You want the top valence band of a dichalcogenide monolayer near the point K, to within a chosen error, and you're asking which shortcut formula to use and how far from K it holds. Both axes below are logarithmic, so a straight line means a power law, error ∝ $q^n$, and its steepness gives you $n$. The errors are measured against a three-band tight-binding model built for the region around K, not against a real crystal.

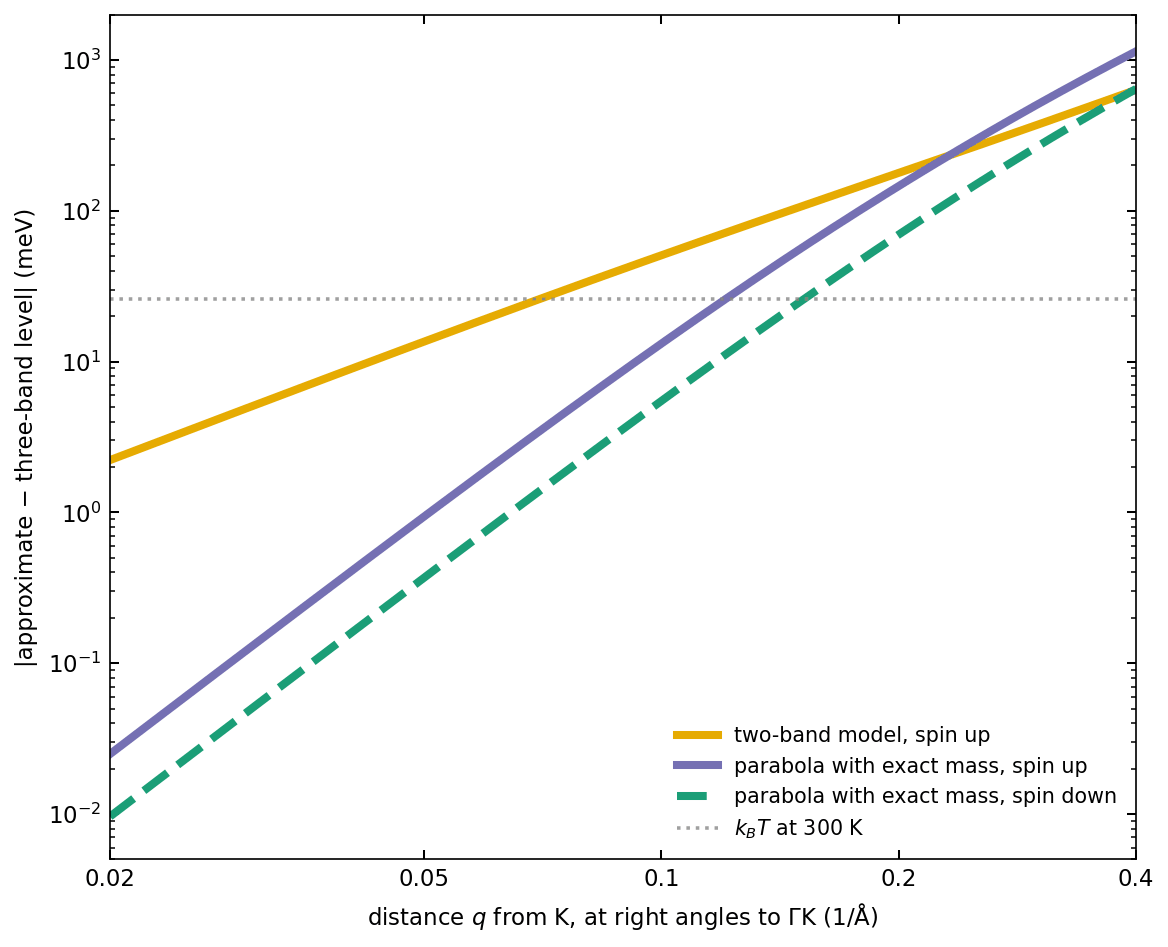

**Get the powers first.** Go from $q = 0.02$ to $0.05$, a factor of 2.5. The yellow line rises about 6-fold, close to $2.5^2$. The violet line rises nearly 40-fold, close to $2.5^4$.

The reason is what each formula gets wrong. The two-band model gives the hole too small a mass, so its $q^2$ term is already off. The parabola has the exact mass, so its $q^2$ term is right. Along this direction the band is symmetric about K, which rules out a $q^3$ term, and the first thing missing is $q^4$.

**Now get your number.** Say you need spin up to within 1 meV. Go across from $10^0$ to the violet line, then down to the $q$ axis. That is your limit for the parabola.

If you later need 0.1 meV, you don't have to start again. An error ten times smaller means dividing $q$ by $10^{1/4} \approx 1.8$, which should bring you to just under 0.03 Å⁻¹. For the two-band model the same improvement costs a factor of $\sqrt{10} \approx 3.2$ in $q$.

**And the decision?** For spin up, take the parabola anywhere to the left of the yellow–violet crossing. To the right the two-band model is closer, but check the height of that crossing against the dotted thermal energy before you trust either.

**Try one that's off the chart:** spin down, to within 0.001 meV. Start from the left end of the dashed line and use the fourth-power rule. You should get about 0.011 Å⁻¹.

Time and hardware: a run of the calculation behind this needed under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
